\section*{The tunnelling pattern of the water dimer and its missing level}

The eight-framework model of the water dimer gives six energy eigenvalues at total angular momentum $J=0$, labelled $A_1^+$, $E^+$, $B_1^+$, $A_2^-$, $E^-$ and $B_2^-$. The attempt worked below expects to find $(\mathrm{H_2O})_2$ in the $B_1^+$ level, and \textbf{that attempt is wrong}: no nuclear-spin state can accompany this level. The model and its eigenvalues are derived first, because the wrong attempt and the mended derivation both start from them.

\subsection*{Model and conventions}

Monomer $a$ consists of oxygen $a$ and protons 1 and 2. Monomer $b$ consists of oxygen $b$ and protons 3 and 4. A \emph{framework} is one numbered version of the equilibrium geometry, and tunnelling carries the dimer from one framework to another. The results hold under the following premises.

\begin{enumerate}
\item The protons are fermions of spin $1/2$, and the oxygen nuclei are identical bosons of spin zero. The Hamiltonian $H$ does not act on the nuclear spins. The electronic state is totally symmetric, and no covalent bond is broken.
\item In the reference framework, monomer $b$ donates a hydrogen bond through proton 3 and monomer $a$ accepts it. A mirror plane contains the donor and the acceptor's oxygen, and it reflects proton 1 into proton 2.
\item Each framework carries one real $J=0$ vibrational state, symmetric under its mirror plane. These states are orthonormal, and their common diagonal energy is taken as zero.
\item Populations are those of thermal equilibrium, including equilibrium between different nuclear-spin states.
\end{enumerate}

Energies are quoted as wavenumbers, that is, divided by $2\pi\hbar c$. The thermal energy in the same unit is
\begin{equation}
\theta=\frac{k_BT}{2\pi\hbar c}.
\end{equation}
All populations are evaluated at $T=10$ K, where $\theta=6.95$ cm$^{-1}$. The \emph{weight} $w$ of a level is the number of physical states at its energy, with spatial and spin degeneracy both included.

The symbol $(12)$ denotes the swap of protons 1 and 2, and $X=(ab)(13)(24)$ exchanges the two monomers as wholes. With $e$ as the identity, the permutations that keep the monomers intact are
\begin{equation}
\begin{gathered}
e,\quad (12),\quad (34),\quad (12)(34),\\
X,\quad X(12),\quad X(34),\quad X(12)(34).
\end{gathered}
\label{eq:list}
\end{equation}
They form a group, with $X^2=e$ and $(12)X=X(34)$. If $|0\rangle$ is the state of the reference framework, each permutation $g$ produces one of the eight framework states $|g\rangle=g|0\rangle$. The spatial inversion $E^*$ commutes with all permutations and doubles the group to $G_{16}$. The mirror symmetry of the reference framework reads $(12)E^*|0\rangle=|0\rangle$.

Since $H$ commutes with the permutations, its matrix elements are
\begin{equation}
\langle g|H|g'\rangle=h(g^{-1}g'),\qquad h(g)=\langle 0|H|g\rangle .
\end{equation}
The mirror symmetry gives $h(g)=h\big((12)g(12)\big)$, which pairs $X$ with $X(12)(34)$ and $X(12)$ with $X(34)$. Five real elements remain:
\begin{equation}
\begin{gathered}
h_A=h\big((12)\big),\qquad h_B=h\big((34)\big),\qquad h_C=h\big((12)(34)\big),\\
h_1=h\big(X(12)\big)=h\big(X(34)\big),\qquad h_2=h(X)=h\big(X(12)(34)\big).
\end{gathered}
\end{equation}
We call $h_A$ \emph{acceptor switching}, since it swaps the acceptor's protons. We call $h_B$ and $h_C$ \emph{bifurcation}, since both replace the donor proton in the hydrogen bond. The two \emph{interchange} classes, $h_1$ and $h_2$, exchange the roles of donor and acceptor. The permutations of class $h_1$ move the four protons in one cycle, and those of class $h_2$ swap them in two pairs.

\subsection*{The eigenvalues}

In the order of the list \eqref{eq:list}, the Hamiltonian has the block form
\begin{equation}
H=\begin{pmatrix}D&W\\ W&D\end{pmatrix},
\end{equation}
where
\begin{equation}
D=\begin{pmatrix}0&h_A&h_B&h_C\\ h_A&0&h_C&h_B\\ h_B&h_C&0&h_A\\ h_C&h_B&h_A&0\end{pmatrix},\qquad
W=\begin{pmatrix}h_2&h_1&h_1&h_2\\ h_1&h_2&h_2&h_1\\ h_1&h_2&h_2&h_1\\ h_2&h_1&h_1&h_2\end{pmatrix}.
\end{equation}
Monomer $a$ is the acceptor in the first four frameworks, and monomer $b$ in the last four. For signs $p,q=\pm1$, define the column vectors $u_{p,q}=\tfrac12(1,p,q,pq)^{\mathsf T}$. Direct multiplication gives
\begin{equation}
\begin{gathered}
Du_{p,q}=(p\,h_A+q\,h_B+pq\,h_C)\,u_{p,q},\\
Wu_{s,s}=2(h_2+s\,h_1)\,u_{s,s},\qquad Wu_{s,-s}=0,
\end{gathered}
\label{eq:blocks}
\end{equation}
with $s=\pm1$.

For $p=q=s$, the block $W$ couples the two halves of the basis, and the eigenvectors are their sum and difference. Writing the relative sign as $st$, with $t=\pm1$, gives four nondegenerate levels:
\begin{equation}
\begin{gathered}
\psi_{s,t}=\frac{1}{\sqrt2}\begin{pmatrix}u_{s,s}\\ st\,u_{s,s}\end{pmatrix},\\
\varepsilon_{s,t}=s(h_A+h_B)+h_C+2t(h_1+s\,h_2).
\end{gathered}
\label{eq:AB}
\end{equation}
The state $\psi_{s,t}$ is multiplied by $s$ under $(12)$ or $(34)$, by $st$ under $X$, and hence by $t$ under $X(12)$. We use the letter $A$ for $t=+1$ and $B$ for $t=-1$, with subscript 1 for $s=+1$ and subscript 2 for $s=-1$.

For $p=-q=s$, the halves are uncoupled. The vector $u_{s,-s}$ can stand in either half, which gives two doubly degenerate levels, labelled $E$:
\begin{equation}
\varepsilon_{E,s}=s(h_A-h_B)-h_C .
\label{eq:E}
\end{equation}
The superscript of a label is the parity. Because $E^*|g\rangle=g(12)|0\rangle$, inversion multiplies $u_{p,q}$ by $p$, so the parity is $s$ in both \eqref{eq:AB} and \eqref{eq:E}.

The eigenvalues thus fall into two groups of three, one group for each $s$. Within a group, the $A/B$ splitting and the displacement of $E$ from the $A/B$ midpoint are
\begin{equation}
\begin{gathered}
\Delta_s=4|h_1+s\,h_2|,\\
\varepsilon_{E,s}-\tfrac12(\varepsilon_{s,+}+\varepsilon_{s,-})=-2(s\,h_B+h_C).
\end{gathered}
\label{eq:pattern}
\end{equation}
Interchange splits the $A/B$ pairs and leaves the $E$ levels in place. Bifurcation shifts each $E$ level relative to its pair and leaves the splitting of the pair unchanged.

For a numerical model we assume $h_A=-5$, $h_B=-0.01$, $h_C=-0.02$, $h_1=-0.15$ and $h_2=-0.03$, all in cm$^{-1}$. The numbers that follow from them belong to this model and are not data for real water. Equation \eqref{eq:pattern} gives $\Delta_+=0.72$ cm$^{-1}$ and $\Delta_-=0.48$ cm$^{-1}$, with $A_1^+$ below $B_1^+$.

\subsection*{The wrong attempt}

The aim is to find the states of $(\mathrm{H_2O})_2$ in the pair $A_1^+$, $B_1^+$ and the share of the pair's population in the upper member. \textbf{The following argument contains a false step, and its answer is wrong.}

\emph{Step 1.} By \eqref{eq:AB}, the spatial states $\psi_{+,+}$ and $\psi_{+,-}$ are separated by $\Delta_+$. Both are unchanged by $(12)$ and by $(34)$.

\emph{Step 2.} Protons are fermions, so the spin factor must change sign under $(12)$ and under $(34)$. Two spins $1/2$ have three symmetric states (the triplet) and one antisymmetric state (the singlet). The spin factor is therefore the product of two singlets,
\begin{equation}
\sigma_0=\tfrac12(\alpha_1\beta_2-\beta_1\alpha_2)(\alpha_3\beta_4-\beta_3\alpha_4),
\end{equation}
where $\alpha$ and $\beta$ denote spin up and spin down.

\emph{Step 3.} The products $\Psi_A=\psi_{+,+}\sigma_0$ and $\Psi_B=\psi_{+,-}\sigma_0$ both change sign under $(12)$ and under $(34)$. Both therefore satisfy the Pauli principle, and
\begin{equation}
w(A_1^+)=w(B_1^+)=1\qquad\text{(wrong)}.
\label{eq:faulty}
\end{equation}

\emph{Step 4.} Two levels of equal weight, separated by $\Delta$, have the population ratio $e^{-\Delta/\theta}$. The share of the upper level is then
\begin{equation}
f_{\mathrm{wrong}}=\frac{1}{1+e^{\Delta/\theta}} .
\label{eq:fwrong}
\end{equation}

\emph{Wrong answer.} The model dimer has a doublet of spacing 0.72 cm$^{-1}$. The $B_1^+$ member holds 47.4\,\% of the doublet's population, so absorption lines should start from both members.

\subsection*{The symptom: one state too many}

A physical state cannot depend on how identical nuclei are numbered. Its spin function on framework $|g\rangle$ is therefore the relabelled copy of its spin function on $|0\rangle$, with a sign fixed by the statistics of the nuclei. Choosing the spin function on $|0\rangle$ determines the whole state. Four protons have $2^4=16$ independent spin functions, so the model has 16 physical states, whatever the values of the tunnelling elements.

The function $\sigma_0$ is one of these 16 and can generate one state. The attempt has built two orthogonal states from it. Their difference displays the contradiction:
\begin{equation}
\frac{\Psi_A-\Psi_B}{\sqrt2}=\begin{pmatrix}0\\ u_{+,+}\end{pmatrix}\sigma_0 .
\end{equation}
If $\Psi_A$ and $\Psi_B$ were both physical, this superposition would be physical too. It vanishes on the reference framework, so by the relabelling rule it must vanish on all eight, yet its norm is 1. It describes a dimer in which the monomer named $b$ is the acceptor with certainty, and so it distinguishes two identical molecules by their names.

\subsection*{The faulty line}

The fault is in Step 3, at \eqref{eq:faulty}. That step tests the swaps within each monomer and omits the exchange of the monomers. The Pauli principle requires
\begin{equation}
g\Psi=\operatorname{sgn}(g)\,\Psi
\label{eq:pauli}
\end{equation}
for all eight permutations, where $g$ acts on positions and spins together and $\operatorname{sgn}(g)$ is the sign of the proton permutation. The operation $X$ swaps two pairs of fermions and one pair of bosons, so $\operatorname{sgn}(X)=+1$.

Under $X$, the two singlet factors of $\sigma_0$ trade places, which gives $X\sigma_0=\sigma_0$. The spatial factor $\psi_{+,t}$ is multiplied by $t$. Hence
\begin{equation}
X\Psi_A=+\Psi_A,\qquad X\Psi_B=-\Psi_B .
\end{equation}
The state $\Psi_B$ violates \eqref{eq:pauli}. Step 2 showed that $\sigma_0$ is the sole spin function compatible with $s=+1$, so no other spin factor can replace it. The $B_1^+$ eigenvector solves the spatial problem, but $(\mathrm{H_2O})_2$ has no state at that level.

\subsection*{The mended derivation}

The eigenvalues \eqref{eq:AB} and \eqref{eq:E} stand, and the weights must be found from the whole group. The operator
\begin{equation}
\Pi=\frac18\sum_g\operatorname{sgn}(g)\,g
=\frac18\,[1-(12)]\,[1-(34)]\,[1+X]
\end{equation}
obeys $g\Pi=\operatorname{sgn}(g)\Pi$ and leaves every solution of \eqref{eq:pauli} unchanged. It is therefore the projector onto the physical states. The trace of a projector counts the states onto which it projects, so the weight of a level is the trace of $\Pi$ over the products of that level's spatial states with the 16 spin functions.

For each $g$, this trace factorises into a spatial trace $\chi(g)$ and a spin trace. A permutation leaves a product of up and down spins unchanged when the spins within each of its cycles are equal. With $m(g)$ cycles among the four protons, unmoved protons included, the spin trace is $2^{m(g)}$. The weight is
\begin{equation}
w=\frac18\sum_g\operatorname{sgn}(g)\,\chi(g)\,2^{m(g)} .
\label{eq:weight}
\end{equation}

For the nondegenerate levels, $\chi(g)$ is the sign given after \eqref{eq:AB}. For an $E$ level, $(12)$ multiplies one partner by $s$ and the other by $-s$, and $(34)$ does the reverse. Each of these swaps has trace zero, and their product has trace $-2$. The four interchange operations move each partner into the other half of the basis and have trace zero.

\begin{center}
\begin{tabular}{lccccc}
\hline
Permutations & Number & $\operatorname{sgn}$ & $2^{m}$ & $\chi$ for $A,B$ & $\chi$ for $E$\\
\hline
$e$ & 1 & $+1$ & 16 & $1$ & $2$\\
$(12)$, $(34)$ & 2 & $-1$ & 8 & $s$ & $0$\\
$(12)(34)$ & 1 & $+1$ & 4 & $1$ & $-2$\\
$X(12)$, $X(34)$ & 2 & $-1$ & 2 & $t$ & $0$\\
$X$, $X(12)(34)$ & 2 & $+1$ & 4 & $st$ & $0$\\
\hline
\end{tabular}
\end{center}

Inserting these entries in \eqref{eq:weight} gives
\begin{equation}
\begin{gathered}
w_{s,t}=\frac{16-16s+4-4t+8st}{8}=\frac{5-4s-t+2st}{2},\\
w_E=\frac{32-8}{8}=3 .
\end{gathered}
\end{equation}
The complete $J=0$ pattern follows, with energies for the assumed matrix elements.

\begin{center}
\begin{tabular}{llrc}
\hline
Level & Eigenvalue & Model (cm$^{-1}$) & Weight\\
\hline
$A_1^+$ & $h_A+h_B+h_C+2(h_1+h_2)$ & $-5.39$ & 1\\
$E^+$ & $h_A-h_B-h_C$ & $-4.97$ & 3\\
$B_1^+$ & $h_A+h_B+h_C-2(h_1+h_2)$ & $-4.67$ & 0\\
$A_2^-$ & $-h_A-h_B+h_C+2(h_1-h_2)$ & $4.75$ & 3\\
$E^-$ & $-h_A+h_B-h_C$ & $5.01$ & 3\\
$B_2^-$ & $-h_A-h_B+h_C-2(h_1-h_2)$ & $5.23$ & 6\\
\hline
\end{tabular}
\end{center}

The weights add up to $1+3+0+3+3+6=16$, which is the count that the attempt violated. Five levels carry states. No spectral line of $(\mathrm{H_2O})_2$ can start or end on the $J=0$ level $B_1^+$, at any temperature.

The missing level also limits what a fit of the level spacings can determine. Add $\delta/8$ to the common diagonal energy and to each of $h_A$, $h_B$ and $h_C$, and subtract $\delta/8$ from each of $h_1$ and $h_2$. By the table, $B_1^+$ moves by $\delta$ and the other five eigenvalues stay where they are. The spacings of the existing $J=0$ levels therefore cannot determine $\Delta_+=4|h_1+h_2|$. They do determine $\Delta_-=4|h_1-h_2|$, which separates two levels of nonzero weight.

\subsection*{Reduction to two frameworks}

For fixed $s$, let $|\mathrm I\rangle$ be the vector $u_{s,s}$ in the first half of the basis, and let $|\mathrm{II}\rangle=X|\mathrm I\rangle$. By \eqref{eq:blocks}, the Hamiltonian in this two-state space is
\begin{equation}
H_2=\begin{pmatrix}\varepsilon_0&v\\ v&\varepsilon_0\end{pmatrix},
\label{eq:two}
\end{equation}
with $\varepsilon_0=s(h_A+h_B)+h_C$ and $v=2(h_2+s\,h_1)$. Its eigenstates $(|\mathrm I\rangle\pm|\mathrm{II}\rangle)/\sqrt2$ are even and odd under $X$. They have energies $\varepsilon_0\pm v$ and the splitting $\Delta=2|v|$.

A hydrogen halide monomer has no identical nuclei to swap internally. For a dimer of two identical such monomers, we take two equivalent frameworks that differ in which monomer donates the hydrogen bond, each with one $J=0$ state. Equation \eqref{eq:two} is then the whole model, with $v$ as its tunnelling parameter. We assume $v<0$, so that the even level is the lower one.

Let each monomer have $n$ available spin states and contain two fermionic nuclei, so that the total state must be even under $X$. The $n^2$ spin products consist of $n$ with both monomers in the same state, which are even, and $n(n-1)/2$ pairs that each give one even and one odd combination. The even spatial level needs an even spin function, and the odd level needs an odd one. Their weights are
\begin{equation}
w_{\mathrm{even}}=\frac{n(n+1)}{2},\qquad w_{\mathrm{odd}}=\frac{n(n-1)}{2}.
\label{eq:w2}
\end{equation}

Two singlet water monomers have $n=1$, and \eqref{eq:w2} returns the weights 1 and 0 of $A_1^+$ and $B_1^+$. Two triplet monomers have $n=3$, which gives 6 for $B_2^-$ (where $st=+1$) and 3 for $A_2^-$. Both results agree with the projector calculation. The odd level disappears when $n=1$ and is present for every larger $n$.

\subsection*{The size of the error}

We take two model dimers patterned on the process gases HF and HCl. The $(\mathrm{HF})_2$ model has an assumed splitting of 0.66 cm$^{-1}$ and an assumed halogen nuclear spin $I=0.5$. The $(\mathrm{HCl})_2$ model has an assumed splitting of 15.5 cm$^{-1}$ and two identical halogen nuclei of assumed spin $I=1.5$. The results are those of these models. With the proton's two spin states, $n=2(2I+1)$ equals 4 and 8, respectively.

The faulty step omits the test under $X$ and so grants all $n^2$ spin functions to both levels. It counts $2n^2$ states, whereas the weights \eqref{eq:w2} add up to $n^2$. Its equal weights lead again to \eqref{eq:fwrong}, while the correct share of the upper level within the $J=0$ pair is
\begin{equation}
f=\frac{w_{\mathrm{odd}}\,e^{-\Delta/\theta}}{w_{\mathrm{even}}+w_{\mathrm{odd}}\,e^{-\Delta/\theta}}
=\frac{n-1}{(n-1)+(n+1)\,e^{\Delta/\theta}} .
\label{eq:f}
\end{equation}
For $n=1$ this is zero, and the whole of $f_{\mathrm{wrong}}$ is error. For $n>1$, dividing \eqref{eq:fwrong} by \eqref{eq:f} gives the relative error
\begin{equation}
\frac{f_{\mathrm{wrong}}}{f}-1=\frac{2}{(n-1)\,(1+e^{-\Delta/\theta})} .
\label{eq:err}
\end{equation}
At 10 K the three models give the following values.

\begin{center}
\begin{tabular}{lccc}
\hline
 & Water, $A_1^+/B_1^+$ & $(\mathrm{HF})_2$ model & $(\mathrm{HCl})_2$ model\\
\hline
$\Delta$ (cm$^{-1}$) & 0.72 & 0.66 & 15.5\\
$n$ & 1 & 4 & 8\\
Wrong weights & $1:1$ & $16:16$ & $64:64$\\
Correct weights & $1:0$ & $10:6$ & $36:28$\\
$f_{\mathrm{wrong}}$ (\%) & 47.4 & 47.6 & 9.71\\
$f$ (\%) & 0 & 35.3 & 7.72\\
Relative error (\%) & undefined & 34.9 & 25.8\\
\hline
\end{tabular}
\end{center}

In the two halide models both levels exist, and the slip overstates the population of the upper one. The error \eqref{eq:err} runs from $1/(n-1)$ for $\theta\gg\Delta$ to $2/(n-1)$ for $\theta\ll\Delta$. It lies between $1/3$ and $2/3$ for the $(\mathrm{HF})_2$ model and between $1/7$ and $2/7$ for the $(\mathrm{HCl})_2$ model, so no choice of temperature removes it.

The wrong share $f_{\mathrm{wrong}}$ is compared with the correct share $f$ in the plot, as functions of temperature, for the $(\mathrm{HF})_2$ model ($\Delta=0.66$ cm$^{-1}$, $n=4$) and the $(\mathrm{HCl})_2$ model ($\Delta=15.5$ cm$^{-1}$, $n=8$). In each model both shares rise as $\theta$ approaches $\Delta$, and the wrong one always lies higher. For $\theta\gg\Delta$ the wrong curves tend to $1/2$, whereas the correct ones level off at $(n-1)/(2n)$, which is $3/8$ and $7/16$, respectively.

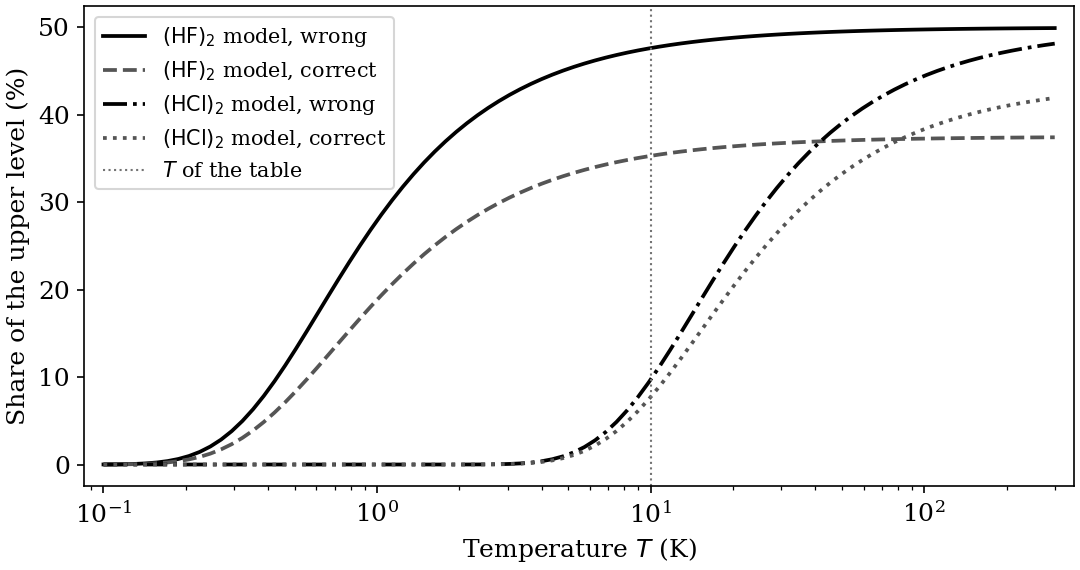

The same slip corrupts a splitting that is inferred from populations. The true ratio of the upper to the lower population is $r=[(n-1)/(n+1)]\,e^{-\Delta/\theta}$. Reading it with equal weights, as $r=e^{-\Delta_{\mathrm{app}}/\theta}$, gives the apparent splitting
\begin{equation}
\Delta_{\mathrm{app}}=\Delta+\theta\ln\frac{n+1}{n-1}.
\end{equation}
The added term depends on the temperature and the spin count and is independent of $\Delta$. For the $(\mathrm{HF})_2$ model the apparent splitting is 4.21 cm$^{-1}$ in place of 0.66 cm$^{-1}$, too large by a factor of 6.38. For the $(\mathrm{HCl})_2$ model it is 17.2 cm$^{-1}$ in place of 15.5 cm$^{-1}$, too large by 11.3\,\%. For the $A_1^+/B_1^+$ pair of $(\mathrm{H_2O})_2$ the true ratio is $r=0$, which equal weights cannot reproduce with any finite splitting.